\section*{Thermal noise of a long-channel MOSFET by the impedance field method}

\textbf{Student:} A slice $dx$ of a transistor channel has a resistance, and a resistance has thermal noise. Why not add up the slices, as for a string of resistors?

\textbf{Lecturer:} Because the charge in each slice depends on the local potential, which the noise disturbs. Let us fix the premises, derive the drain noise, and then test your proposal.

The source is at $x=0$ and the drain at $x=L$. $V(x)$ is the electron quasi-Fermi potential measured from the source, rising to $V_{DS}$ at the drain. Current is counted positive towards the source. The channel has width $W$, constant mobility $\mu$ and mobile charge of magnitude $Q$ per area. In the gradual channel approximation, with a threshold voltage $V_T$ that does not vary along the channel,
\begin{equation}
I=G(V)\frac{dV}{dx},\quad G=W\mu Q,\quad Q=C(V_{\rm sat}-V),\quad V_{\rm sat}=V_{GS}-V_T ,
\label{eq:channel}
\end{equation}
where $C$ is the gate capacitance per area. The gate voltage is fixed, and frequencies are low enough to omit capacitive currents. There is no trapping, generation or recombination. The electrons are nondegenerate, and their velocity fluctuations are mutually uncorrelated.

\textbf{Student:} Then where does the noise enter?

\textbf{Lecturer:} Through those velocity fluctuations. Let $c(t)=\langle\delta v_x(0)\,\delta v_x(t)\rangle$ for one electron. With one-sided spectra, meaning that the integral over positive frequencies gives the variance, the Wiener--Khinchin theorem reads
\begin{equation}
S_v(f)=4\int_0^\infty c(t)\cos(2\pi ft)\,dt\;\longrightarrow\;4\int_0^\infty c(t)\,dt=4D .
\end{equation}
The limit is for frequencies far below the inverse correlation time, and the last step is the Green--Kubo relation for the diffusion coefficient $D$.

Take a slice of length $\Delta x$ and cross-section $A$, long compared with the mean free path but short compared with the scale on which the channel varies. It holds $nA\,\Delta x$ electrons, and its current is $(e/\Delta x)\sum_j v_j$. The variances add:
\begin{equation}
S_{\delta i}=\frac{e^2}{\Delta x^2}\,(nA\,\Delta x)\,4D=\frac{4e^2nDA}{\Delta x}.
\label{eq:source}
\end{equation}

\textbf{Student:} The number of electrons in the slice fluctuates too. You left that out.

\textbf{Lecturer:} Without trapping, generation or recombination, the number in a slice changes only when currents carry electrons in or out. That change is part of the channel's response, which we calculate next. A second source for it would count it twice.

\textbf{Student:} How does a slice current become a voltage at the drain?

\textbf{Lecturer:} Leave the drain open for the fluctuations, so that its current stays at $I$. Inject a small current $\delta I$ at $x$ and take it out at the source. Let $Z(x)$ be the resulting drain voltage change divided by $\delta I$. A slice current $\delta i$ towards the source delivers current at $x$ and removes it at $x+\Delta x$, so
\begin{equation}
\delta V=\delta i\,[Z(x)-Z(x+\Delta x)]=-\delta i\,\frac{dZ}{dx}\,\Delta x .
\end{equation}
Square this, insert (\ref{eq:source}) and add the uncorrelated slices. One factor $\Delta x$ survives and becomes $dx$:
\begin{equation}
S_V=\int_0^L 4e^2nDA\left|\frac{dZ}{dx}\right|^2dx .
\label{eq:ifm}
\end{equation}
This is the impedance field formula.

\textbf{Student:} And $dZ/dx$ is the local resistance per length, $1/G(V(x))$?

\textbf{Lecturer:} Let us calculate it. Replace $V$ by $V+v$ and $I$ by $I+i$ in (\ref{eq:channel}), and keep first order:
\begin{equation}
i=G\frac{dv}{dx}+\frac{dG}{dV}\,v\,\frac{dV}{dx}=\frac{d}{dx}(Gv).
\label{eq:linear}
\end{equation}
The second term is the one your resistor string omits. With injection at $x'$, the extra current is $\delta I$ for $x<x'$ and zero beyond. Since $v(0)=0$, integration gives $G_Lv(L)=\delta I\,x'$, where $G_L=G(V_{DS})$. Therefore
\begin{equation}
Z(x')=\frac{x'}{G_L},\qquad \frac{dZ}{dx}=\frac{1}{G_L}.
\label{eq:z}
\end{equation}
The impedance field is the same at every position, and the conductance in it is that of the drain end.

\textbf{Student:} But $G_L$ goes to zero at saturation. Your voltage noise blows up!

\textbf{Lecturer:} The open-circuit voltage noise does. We want the current noise with the drain voltage held fixed. A uniform extra current $i$ produces $v(L)=iL/G_L$, by (\ref{eq:linear}). Holding the drain fixed requires $\delta V+iL/G_L=0$, so $i=-G_L\,\delta V/L$ and
\begin{equation}
S_{I_d}=\frac{G_L^2}{L^2}\,S_V=\frac{1}{L^2}\int_0^L4e^2nDA\,dx .
\end{equation}
The factor $G_L$ has cancelled.

For the channel, $enA=WQ$. I now also assume that the electrons stay at the lattice temperature $T$, so the Einstein relation $D=\mu k_{\rm B}T/e$ holds. Then $4e^2nDA=4k_{\rm B}T\,W\mu Q=4k_{\rm B}T\,G$, and
\begin{equation}
S_{I_d}=\frac{4k_{\rm B}T}{L^2}\int_0^LG\,dx=\frac{4k_{\rm B}T\mu\,|Q_{\rm inv}|}{L^2},\qquad |Q_{\rm inv}|=W\int_0^LQ\,dx .
\label{eq:charge}
\end{equation}

\textbf{Student:} I can set voltages, not the total charge. What does this say in terms of bias?

\textbf{Lecturer:} Define $u=1-V/V_{\rm sat}$, its drain value $s=1-V_{DS}/V_{\rm sat}$, and the zero-bias channel conductance $g_{d0}=W\mu CV_{\rm sat}/L$. Then $G=g_{d0}Lu$ and $dV=-V_{\rm sat}\,du$. Integrating $I\,dx=G\,dV$ along the channel gives
\begin{equation}
I=g_{d0}V_{\rm sat}\int_s^1u\,du=\frac{g_{d0}V_{\rm sat}}{2}\,(1-s^2).
\label{eq:current}
\end{equation}
For $0<s<1$, use $dx=G\,dV/I$ in the noise integral:
\begin{equation}
\int_0^LG\,dx=\frac1I\int_0^{V_{DS}}G^2\,dV=\frac{g_{d0}^2L^2V_{\rm sat}}{I}\,\frac{1-s^3}{3}=g_{d0}L^2\,\frac23\,\frac{1-s^3}{1-s^2}.
\end{equation}
Cancel the common factor $1-s$ and insert the result in (\ref{eq:charge}):
\begin{equation}
S_{I_d}=4k_{\rm B}T\,\gamma\,g_{d0},\qquad \gamma=\frac23\,\frac{1+s+s^2}{1+s}.
\label{eq:gamma}
\end{equation}
At zero drain bias $s\to1$ and $\gamma\to1$, the thermal noise of the conductance $g_{d0}$. At saturation $s\to0$ and $\gamma\to2/3$. In between,
\begin{equation}
\frac{d\gamma}{ds}=\frac23\,\frac{s(s+2)}{(1+s)^2}>0 ,
\end{equation}
so $\gamma$ falls steadily as $V_{DS}$ rises and $s$ drops.

\textbf{Student:} Now my resistor string. A slice has resistance $dx/G$, so I add $4k_{\rm B}T\,dx/G$ and divide by the square of the total resistance $V_{DS}/I$.

\textbf{Lecturer:} Since $dx/G=dV/I$, your sum is $4k_{\rm B}T\,V_{DS}/I$. After the division you have $4k_{\rm B}T\,I/V_{DS}$. With (\ref{eq:current}) and $V_{DS}=V_{\rm sat}(1-s)$, your noise factor is $(1+s)/2$. It falls short by
\begin{equation}
\gamma-\frac{1+s}{2}=\frac{(1-s)^2}{6(1+s)} .
\label{eq:short}
\end{equation}
The two agree at zero drain bias, where $dV/dx=0$ removes the second term of (\ref{eq:linear}). At saturation you get $1/2$ instead of $2/3$.

The noise factor $S_{I_d}/(4k_{\rm B}T g_{d0})$ is plotted for both calculations against $V_{DS}/V_{\rm sat}=1-s$, from zero drain bias to saturation. The curves leave their common starting value with the same slope. Your resistor string then continues along a straight line, while the impedance field result levels off, so the gap between them widens all the way to saturation.

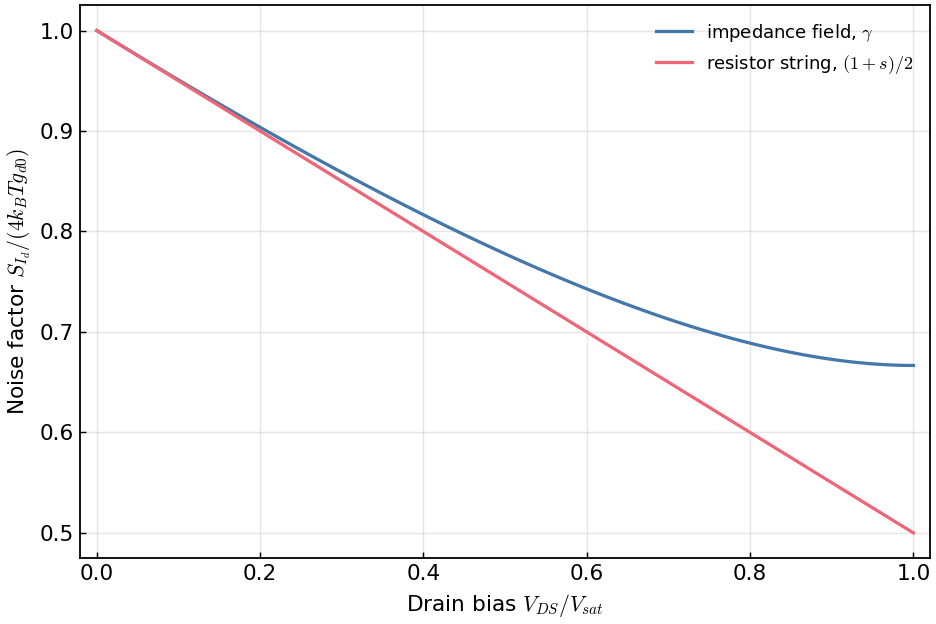

\textbf{Student:} One more objection. You assumed electrons at the lattice temperature, but at saturation $Q$ vanishes at the drain while the current does not. The driving field must diverge there.

\textbf{Lecturer:} It does, so the premises cannot hold up to the drain at $s=0$. That is why saturation has to be read as a limit. For $s>0$ the driving field is largest at the drain, where $G$ is smallest:
\begin{equation}
\left.\frac{dV}{dx}\right|_{L}=\frac{I}{G_L}=\frac{V_{\rm sat}(1-s^2)}{2sL}.
\label{eq:field}
\end{equation}
At fixed voltages with $s>0$ it falls as $1/L$, so a sufficiently long channel keeps it below any chosen bound. Take $L$ large first and let $s\to0$ afterwards; then $\gamma$ tends to $2/3$. For $V_{DS}>V_{\rm sat}$ I add one more premise: the channel keeps its length and its $s=0$ state, and the excess voltage drop adds no noise.

\textbf{Student:} Then give me numbers for a saturated silicon n-MOSFET.

\textbf{Lecturer:} Take $L=$ 10 $\mu$m, $T=$ 300 K and $V_{GS}-V_T=$ 1 V. For the model device I assume a width of 20 $\mu$m, a mobility of 500 cm$^2$/(V\,s) and a gate capacitance of 350 nF/cm$^2$. These give $g_{d0}=$ 0.350 mA/V and, from (\ref{eq:current}) with $s=0$, a drain current of 0.175 mA.

The inversion charge is $|Q_{\rm inv}|=\frac23WLCV_{\rm sat}=$ 0.467 pC. Either (\ref{eq:charge}) or (\ref{eq:gamma}) then gives
\begin{equation}
S_{I_d}=4k_{\rm B}T\,\frac23\,g_{d0}=3.87\ \mathrm{pA^2/Hz}.
\end{equation}
Over a band of 1000 Hz within the low-frequency range, the root-mean-square noise current of this model transistor is $\sqrt{S_{I_d}\,\Delta f}=$ 62.2 pA. Your resistor string would have predicted a spectral density of 2.90 pA$^2$/Hz.